# Free-hole fraction in a self-trapping oxide

Photoexcited holes that have thermalised, but have not yet recombined, share a fixed total density $p$ between valence-band states and self-trapped states. Let $p_f$ be the density of free holes and $p_t$ that of trapped holes, so that $p=p_f+p_t$. With $\beta=1/kT$, the equilibrium free fraction of dilute holes is

$$\frac{p_f}{p}=\frac{1}{1+\dfrac{2N_s}{N_v}\,e^{\beta E_t}} .\tag{1}$$

Here $N_s$ is the density of trapping sites, $N_v$ the effective density of valence-band states and $E_t$ the net trapping energy. Two derivations follow, one by minimising a free energy and one by balancing transition rates.

## Conventions and common model

Hole energies are counted as positive into the valence band. Their zero is a hole at the band edge in the undistorted lattice at its energy minimum. A band state with wavevector $\mathbf k$ has energy $\varepsilon_k\ge 0$ and two spin states. In a volume $V$,

$$N_v=\frac{2}{V}\sum_{\mathbf k}e^{-\beta\varepsilon_k}.\tag{2}$$

The factor 2 for spin is therefore contained in $N_v$. For an isotropic parabolic band of mass $m$, the sum becomes an integral and gives

$$N_v=2\left(\frac{m kT}{2\pi\hbar^2}\right)^{3/2}.\tag{3}$$

There are $M=N_sV$ equivalent sites. An empty site has one electronic state. An occupied site holds one hole, in either of two spin states of equal energy. If one atomic position allows several distinct distorted configurations of equal energy, each configuration counts as a site.

The energy $E_t$ is net of two costs, that of localising the hole and that of straining the lattice. For a local distortion $q$ with stiffness $\kappa$, linear coupling $g$ and localisation cost $E_{\rm loc}$, the energies with a free and with a localised hole are

$$U_0(q)=\tfrac12\kappa q^2,\qquad U_s(q)=E_{\rm loc}-gq+\tfrac12\kappa q^2 ,$$

where $U_0$ refers to a hole at the band edge. The minimum of $U_s$ lies at $q=g/\kappa$, where $U_s=-E_t$ with

$$E_t=\frac{g^2}{2\kappa}-E_{\rm loc}.\tag{4}$$

Both parabolas have the same curvature, so the vibrational levels counted from each minimum are the same. The vibrational partition function $Z$, also counted from the minimum, is then the same with and without a trapped hole. This is the sense in which vibrational entropy changes are neglected. Trapping multiplies the lattice partition function by $e^{\beta E_t}$.

## Derivation A: minimum of the free energy

Let $N_f$ holes be free and $N_t$ trapped, with $N=N_f+N_t$ fixed.

**Free holes.** By equation (2), one hole has the band partition function $VN_v$. At low occupation of every band state, $N_f$ indistinguishable holes contribute $(VN_v)^{N_f}/N_f!$.

**Trapped holes.** The occupied sites can be chosen in $\binom{M}{N_t}$ ways. Each trapped hole adds a factor 2 for spin and a factor $e^{\beta E_t}$ for its energy.

Apart from a factor that does not depend on the division, the partition function is

$$Q(N_t)=\frac{(VN_v)^{N_f}}{N_f!}\binom{M}{N_t}\left(2e^{\beta E_t}\right)^{N_t}.\tag{5}$$

The free energy is $F=-kT\ln Q$. For large numbers, Stirling's formula $\ln n!\simeq n\ln n-n$ gives

$$\begin{aligned}
\beta F={}&-N_f\ln(VN_v)+N_f\ln N_f-N_f\\
&+N_t\ln N_t+(M-N_t)\ln(M-N_t)\\
&-M\ln M-N_t(\ln 2+\beta E_t).
\end{aligned}$$

Since $N_f=N-N_t$, a change of $N_t$ changes $N_f$ by the opposite amount. Hence

$$\frac{\partial(\beta F)}{\partial N_t}=\ln\frac{VN_v\,N_t}{N_f\,(M-N_t)}-\ln2-\beta E_t .$$

The second derivative is $1/N_f+1/N_t+1/(M-N_t)>0$, so the zero of the first derivative is a minimum. Setting it to zero and dividing the numbers by $V$ gives

$$\frac{p_t}{p_f}=\frac{2(N_s-p_t)}{N_v}\,e^{\beta E_t}.\tag{6}$$

For dilute holes, $p\ll N_s$. Because $p_t\le p$, replacing $N_s-p_t$ by $N_s$ changes the factor by at most the fraction $p/N_s$ of $N_s$. Therefore

$$\frac{p_t}{p_f}=\frac{2N_s}{N_v}\,e^{\beta E_t}.\tag{7}$$

Inserting this ratio in $p_f/p=1/(1+p_t/p_f)$ yields equation (1).

## Derivation B: balance of capture and emission

This route starts from transition rates and uses neither the count in equation (5) nor a minimum of $F$.

**Rates for one pair of states.** Let a weak coupling transfer a hole between band state $\mathbf k$ and site $s$ without changing its spin. The lattice passes between level $a$, of energy $e_a$ above the undistorted minimum, and level $b$, of energy $e'_b$ above the distorted minimum. With matrix element $V_{ba}$, Fermi's golden rule for a thermal lattice gives the capture rate

$$w_{ks}=\frac{2\pi}{\hbar Z}\sum_{a,b}e^{-\beta e_a}|V_{ba}|^2\,\delta(\varepsilon_k+e_a+E_t-e'_b).$$

The emission rate is

$$w_{sk}=\frac{2\pi}{\hbar Z}\sum_{a,b}e^{-\beta e'_b}|V_{ab}|^2\,\delta(\varepsilon_k+e_a+E_t-e'_b).$$

The coupling is Hermitian, so $|V_{ab}|^2=|V_{ba}|^2$. The delta function sets $e'_b=e_a+\varepsilon_k+E_t$. Term by term, this gives

$$w_{sk}=w_{ks}\,e^{-\beta(\varepsilon_k+E_t)}.\tag{8}$$

**Total rates.** Thermalised, unpolarised free holes occupy each band state of given spin with probability $(p_f/N_v)e^{-\beta\varepsilon_k}$. By equation (2), the sum of these probabilities over band states and both spins, divided by $V$, is $p_f$. Each site holds a trapped hole of given spin with probability $p_t/(2N_s)$. Final states are taken as empty, because the holes are dilute. Define

$$S=\frac{2}{V}\sum_{\mathbf k,s}e^{-\beta\varepsilon_k}w_{ks}.$$

The capture rate per volume is $c\,p_f$ and the emission rate per volume is $r\,p_t$, where

$$c=\frac{S}{N_v},\qquad r=\frac{S\,e^{-\beta E_t}}{2N_s}.\tag{9}$$

The second expression follows from equation (8), whose factor $e^{-\beta\varepsilon_k}$ supplies the weight in $S$.

**Stationary division.** Without recombination, $p$ is constant and

$$\frac{dp_f}{dt}=r(p-p_f)-c\,p_f .$$

The solution is

$$p_f(t)=\frac{r}{c+r}\,p+\left[p_f(0)-\frac{r}{c+r}\,p\right]e^{-(c+r)t}.\tag{10}$$

For $S>0$ the bracketed term decays, and the free fraction tends to $r/(c+r)=1/(1+c/r)$. Equation (9) gives

$$\frac{c}{r}=\frac{2N_s}{N_v}\,e^{\beta E_t},$$

which again yields equation (1). The sum $S$, and with it the strength of the coupling, has cancelled. It remains in the relaxation time $1/(c+r)$, which must be short compared with the recombination time.

## Consequences and a numerical case

For the parabolic band, define the thermal wavelength $\Lambda=\sqrt{2\pi\hbar^2/(mkT)}$. Equation (3) then gives $2N_s/N_v=N_s\Lambda^3$. The spin factors of the free and the trapped hole cancel.

If $E_t$, $N_s$ and $m$ do not depend on temperature, differentiation of equation (1) gives

$$-\frac{d\ln(p_f/p)}{d\beta}=\left(1-\frac{p_f}{p}\right)\left(E_t+\tfrac32kT\right).\tag{11}$$

When nearly all holes are trapped, the slope of $\ln(p_f/p)$ against $1/kT$ thus has the magnitude $E_t+\tfrac32kT$ instead of $E_t$.

Consider a model oxide drift layer with assumed values $E_t=$ 0.5 eV, $N_s=$ 2 × 10²² cm⁻³ and $m=$ 3 free-electron masses. The total hole density is set to 10¹⁶ cm⁻³. The results belong to this model and are not measured properties of β-Ga₂O₃.

| $T$ (K) | $N_v$ (cm⁻³) | $p_f/p$ | $p_f$ (cm⁻³) |
|---|---|---|---|
| 300 | 1.30 × 10²⁰ | 1.30 × 10⁻¹¹ | 1.30 × 10⁵ |
| 600 | 3.69 × 10²⁰ | 5.82 × 10⁻⁷ | 5.82 × 10⁹ |

The ratio $p/N_s$ is 5.00 × 10⁻⁷, which bounds the relative change made between equations (6) and (7). At 300 K the slope energy $E_t+\tfrac32kT$ is 0.539 eV. For $E_t=0$ and otherwise equal parameters, the free fraction at 300 K would be 0.00325. The number of sites by itself then places most holes in traps.

Differentiating equation (1) with respect to $\beta$ gave the slopes in equation (11), which appear here in a plot of $p_f/p$ on a logarithmic scale against $1/kT$, for $E_t=0$, 0.25 and 0.5 eV with $N_s=$ 2 × 10²² cm⁻³ and $m=$ 3 free-electron masses held fixed. The curves are nearly straight and fall more steeply for larger $E_t$. Even for $E_t=0$ the free fraction falls on cooling, because $N_v$ decreases.

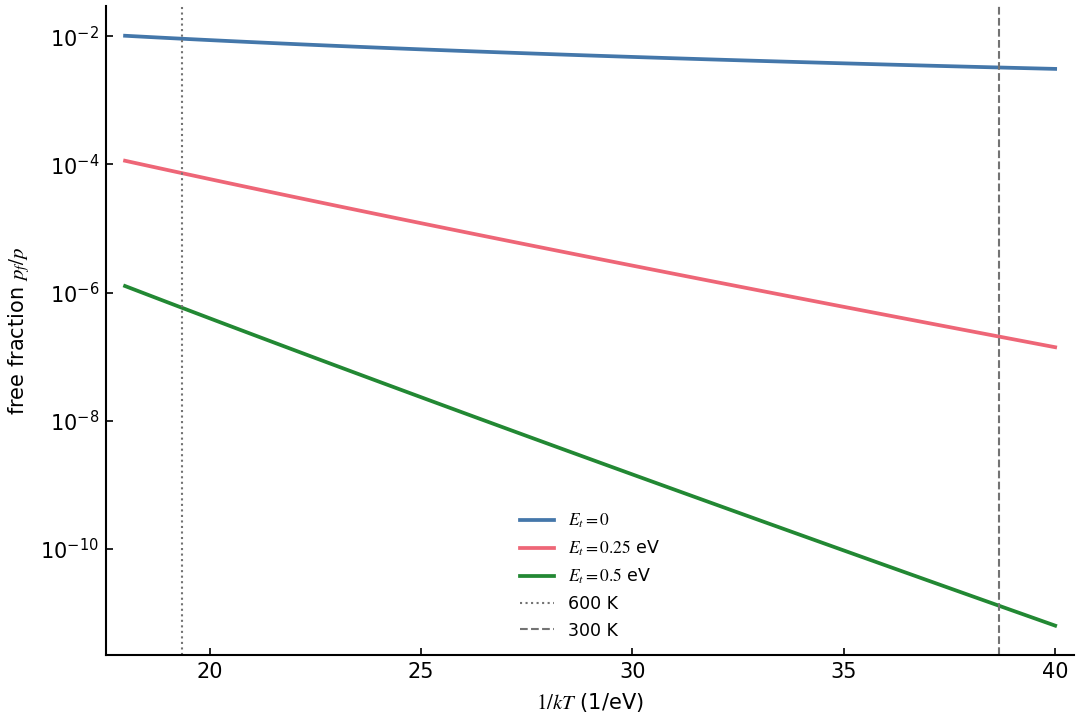

## What each route assumes

**Both routes** assume:

- a fixed total number of holes during the exchange, with no recombination;
- dilute holes, with $p\ll N_s$, low occupation of every band state and no interaction between holes or between their distortions;
- equivalent sites with one empty state and two degenerate occupied spin states;
- free and self-trapped states that can be counted as separate sets, with no other hole traps;
- equal vibrational partition functions about the undistorted and distorted minima.

**Derivation A** further assumes that the holes and the lattice have reached full equilibrium at one temperature. It also takes the numbers of free holes, trapped holes and empty sites to be large enough for Stirling's formula. It needs no transfer mechanism.

**Derivation B** further assumes a weak, Hermitian, spin-conserving coupling to which the golden rule applies, and a lattice that is thermal before each transfer. Free holes keep a Boltzmann distribution, and both spin directions are equally populated. It obtains the equilibrium division as the long-time limit of the rate equation.

The parabolic band enters equations (3) and (11), the relation with $\Lambda$ and the numerical case. Equation (1) holds for any band energies $\varepsilon_k$ when $N_v$ is defined by equation (2).